\section*{Page's average entanglement entropy: limits and scaling}

\subsection*{Conventions and dimensional analysis}

A pure state $|\Psi\rangle$ of two systems $A$ and $B$ is drawn from the unitarily invariant (Haar) measure. The smaller of the two Hilbert-space dimensions is $m$ and the larger is $n$. By the Schmidt decomposition both reduced states have the same nonzero eigenvalues $\lambda_1,\dots,\lambda_m$, so both have the entropy
\begin{equation}
S=-\sum_{i=1}^{m}\lambda_i\ln\lambda_i ,\qquad 0\le S\le\ln m .
\end{equation}
Entropies are in nats; division by $\ln 2$ gives bits. The mean deficit from maximal entropy is $D=\ln m-\langle S\rangle$.

The ensemble contains no energy, length or time, so $\langle S\rangle$ depends on the pure numbers $m$ and $n$ alone. Dimensional analysis does not restrict that dependence. As scaling variables we take the aspect ratio and the total dimension,
\begin{equation}
r=\frac{m}{n},\qquad N=mn,\qquad \frac1N\le r\le 1 .
\end{equation}

\subsection*{The average from the Laguerre density}

Let $G$ be an $m\times n$ matrix of independent complex Gaussian entries with zero mean and $\langle|G_{ij}|^2\rangle=1$, and put $T=\mathrm{tr}\,GG^\dagger$. The distribution of $G$ depends on $T$ alone. Hence $G/\sqrt T$ is the coefficient matrix of a Haar-random state and is independent of $T$, which is gamma distributed with shape $N$.

The eigenvalues $x_i=T\lambda_i$ of $GG^\dagger$ follow the complex Wishart law, with $a=n-m$:
\begin{equation}\label{eq:wishart}
P(x_1,\dots,x_m)\propto\prod_{i<j}(x_i-x_j)^2\prod_i x_i^{a}e^{-x_i}.
\end{equation}
Their density, normalised to $m$, is a sum over Laguerre polynomials,
\begin{equation}
\nu(x)=x^ae^{-x}\sum_{k=0}^{m-1}\frac{k!}{(k+a)!}\,[L_k^a(x)]^2 .
\end{equation}
Now average the identity $\sum_i x_i\ln x_i=T\ln T-TS$. With $\psi$ the digamma function, $\langle T\rangle=N$ and $\langle T\ln T\rangle=N\psi(N+1)$, so independence gives
\begin{equation}\label{eq:split}
\langle S\rangle=\psi(N+1)-\frac1N\int_0^\infty \nu(x)\,x\ln x\,dx .
\end{equation}
The expansion $L_k^a=\sum_{j=0}^k(-1)^j\binom{s}{j}L_{k-j}^{a+s}$ and orthogonality yield
\begin{equation}
\int_0^\infty x^{a+s}e^{-x}[L_k^a]^2\,dx=\sum_{j=0}^{k}\binom{s}{j}^{2}\frac{\Gamma(k-j+a+s+1)}{(k-j)!}.
\end{equation}
Differentiating at $s=1$ produces the factor $x\ln x$. Terms with $j\ge2$ have a double zero there and drop out. The $k$th term of $\nu$ therefore contributes
\begin{equation}
(2k+a+1)\,\psi(k+a+1)+2k+1=F_{k+1}-F_k ,
\end{equation}
where $F_k=k(k+a)\psi(k+a+1)+k(k-1)/2$. The sum telescopes to $F_m=N\psi(n+1)+m(m-1)/2$, and Eq.~\eqref{eq:split} becomes Page's formula,
\begin{equation}\label{eq:page}
\langle S\rangle=\psi(N+1)-\psi(n+1)-\frac{m-1}{2n}
=\sum_{k=n+1}^{mn}\frac1k-\frac{m-1}{2n},\qquad m\le n .
\end{equation}

\subsection*{An expansion with error bounds}

Binet's second formula reads
\begin{equation}
\psi(x+1)=\ln x+\frac1{2x}-R(x),\qquad
R(x)=2\int_0^\infty\frac{t\,dt}{(t^2+x^2)(e^{2\pi t}-1)} .
\end{equation}
Inserted in Eq.~\eqref{eq:page}, it gives
\begin{equation}
D=D_1-[R(n)-R(N)],\qquad D_1=\frac{m^2-1}{2mn}=\frac12\left(r-\frac1N\right).
\end{equation}
Expand $1/(t^2+x^2)$ in powers of $t^2/x^2$. The integrals of $2t$ and $2t^3$ against $1/(e^{2\pi t}-1)$ are $1/12$ and $1/120$, so $D=D_1-D_2+D_3-\cdots$ with
\begin{equation}
D_2=\frac{m^2-1}{12m^2n^2}=\frac{D_1}{6N},\qquad
D_3=\frac{m^4-1}{120m^4n^4}=\frac{r^2-N^{-2}}{120N^2}.
\end{equation}
After $p$ terms the remainder of $1/(t^2+x^2)$ is $(-t^2/x^2)^p/(t^2+x^2)$. It alternates in sign with $p$ and its magnitude decreases with $x$. For $m\ge2$, where $N>n$, successive partial sums thus bracket the deficit:
\begin{equation}\label{eq:bounds}
D_1\left(1-\frac1{6N}\right)<D<D_1,\qquad 0<D-(D_1-D_2)<D_3 .
\end{equation}
In particular $D<r/2\le1/2$ at every size.

\subsection*{Limiting regimes}

\paragraph{Smallest subsystem.} At $m=1$ the sum in Eq.~\eqref{eq:page} is empty and $\langle S\rangle=D=0$, as required for product states. This is the edge $r=1/N$, where the two terms of $D_1$ cancel.

\paragraph{Fixed $m$, large $n$.} The deficit falls as $1/n$, with relative correction $-1/(6mn)$. For one qubit,
\begin{equation}
D=\frac{3}{4n}-\frac1{16n^2}+O(n^{-4}).
\end{equation}
Since $\ln m-S$ is non-negative, Markov's inequality bounds the probability that it exceeds any $\delta>0$ by $r/(2\delta)$. As $r\to0$, individual states therefore approach maximal entropy in probability.

\paragraph{Fixed $r$, large $N$.} Collecting powers of $1/N$ gives
\begin{equation}\label{eq:scaling}
\langle S\rangle=\ln m-\frac r2+\frac{6+r}{12N}-\Delta,\qquad
\frac1{12N^2}<\Delta<\frac{11}{120N^2},
\end{equation}
where the bounds follow from Eq.~\eqref{eq:bounds} for $m\ge2$. The first two terms are the approximation $\ln m-m/(2n)$. In this limit the deficit depends on the aspect ratio alone.

\paragraph{Equal dimensions.} At the smallest allowed value $n=m$,
\begin{equation}
D=\frac12-\frac{7}{12n^2}+O(n^{-4}).
\end{equation}
The deficit approaches half a nat from below, while the fractional deficit $D/\ln n$ vanishes as $1/(2\ln n)$.

The exact deficit at $r=1$ is compared in the figure with its bounds $D_1$ and $D_1-D_2$ and with the scaling limit $r/2=1/2$, treating $n=m$ as continuous. The limit overestimates $D$ by 0.14 nat at $n=2$, but by only 0.0023 nat at $n=16$. The upper bound $D_1$ captures most of this gap, and the lower bound is almost indistinguishable from the exact curve, lying just 4.4 × 10⁻⁴ nat below it even for two qubits.

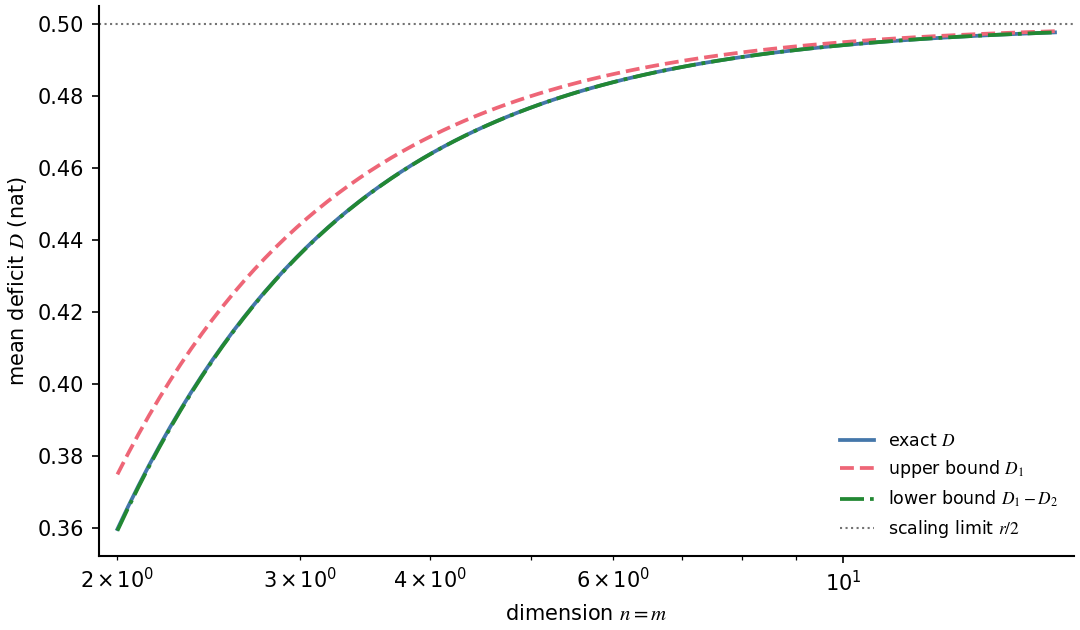

\subsection*{Crossovers}

\paragraph{In $m$: onset of scaling.} Write $D_1=(r/2)(1-m^{-2})$ and use $N\ge m^2$ in Eq.~\eqref{eq:bounds}. Then
\begin{equation}
\frac1{m^2}<1-\frac{D}{r/2}<\frac{7}{6m^2}.
\end{equation}
The smaller dimension controls the relative accuracy of $r/2$, and raising $n$ does not remove the error: for one qubit $D/(r/2)$ tends to $3/4$. The fractional shortfall exceeds a tolerance $\eta$ for $m\le\eta^{-1/2}$ and is below it for $m\ge\sqrt{7/(6\eta)}$. For a tolerance of 0.01 these limits are 10.0 and 10.8.

\paragraph{In $n$: onset of near-maximal entropy.} For a target deficit $\epsilon$ and $m\ge2$, define
\begin{equation}
n_*=\frac{m^2-1}{2m\epsilon},
\end{equation}
so that $D_1=\epsilon n_*/n$. Among dimensions $n\ge m$, the upper bound gives $D<\epsilon$ for $n\ge n_*$. The lower bound gives $D>\epsilon$ for $n\le n_*-1$, because $(1+1/n)(1-1/(6N))>1$. For one qubit and a target of 0.01 nat, $n_*$ is 75.

\paragraph{In the position of the cut.} Split $L$ qubits into groups of $\ell$ and $L-\ell$. Then $N=2^L$ and $r=2^{-|L-2\ell|}$, so Eq.~\eqref{eq:scaling} gives
\begin{equation}
\langle S\rangle=\min(\ell,L-\ell)\ln2-2^{-|L-2\ell|-1}+O(2^{-L}).
\end{equation}
The rising and falling branches meet at $\ell=L/2$. The leading deficit shrinks by a factor of 4 with each qubit of distance from that point, so the width of the crossover is independent of $L$. For large even $L$, the last qubit added before the peak raises the entropy by $\ln2-3/8$, or 0.3181 nat. For ten qubits Eq.~\eqref{eq:page} gives 0.3182 nat.

\subsection*{Two qubits}

For $m=n=2$, Eq.~\eqref{eq:page} gives $\langle S\rangle=1/3+1/4-1/4=1/3$. As a check, Eq.~\eqref{eq:wishart} with $a=0$ gives an unordered eigenvalue $\lambda$ the density $3(2\lambda-1)^2$ on $[0,1]$. The two eigenvalues contribute equally, so
\begin{equation}
\langle S\rangle=-6\int_0^1(2\lambda-1)^2\lambda\ln\lambda\,d\lambda
=6\left(\frac14-\frac49+\frac14\right)=\frac13 .
\end{equation}
This is 0.481 bit, with a deficit of 0.360 nat. The table compares two qubits with larger systems; all entropies are in nats.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$m$ & $n$ & $\langle S\rangle$ & $D$ & $r/2$ & $D_1$ & $D_1-D_2$\\
\hline
2 & 2 & 0.33333 & 0.35981 & $1/2$ & 0.37500 & 0.35938\\
2 & 8 & 0.60037 & 0.09278 & $1/8$ & 0.09375 & 0.09277\\
4 & 4 & 0.92240 & 0.46390 & $1/2$ & 0.46875 & 0.46387\\
16 & 16 & 2.27487 & 0.49772 & $1/2$ & 0.49805 & 0.49772\\
\hline
\end{tabular}
\end{center}

Two qubits have $r=1$ and $N=4$. The scaling form $\ln2-1/2$ gives 0.193 nat, which is 42\% below the true average. The finite-size term $1/(2N)=1/8$ accounts for 89\% of that gap. Including $D_2$ and $D_3$, Eq.~\eqref{eq:bounds} confines the two-qubit average between 0.33328 and 0.33377 nat.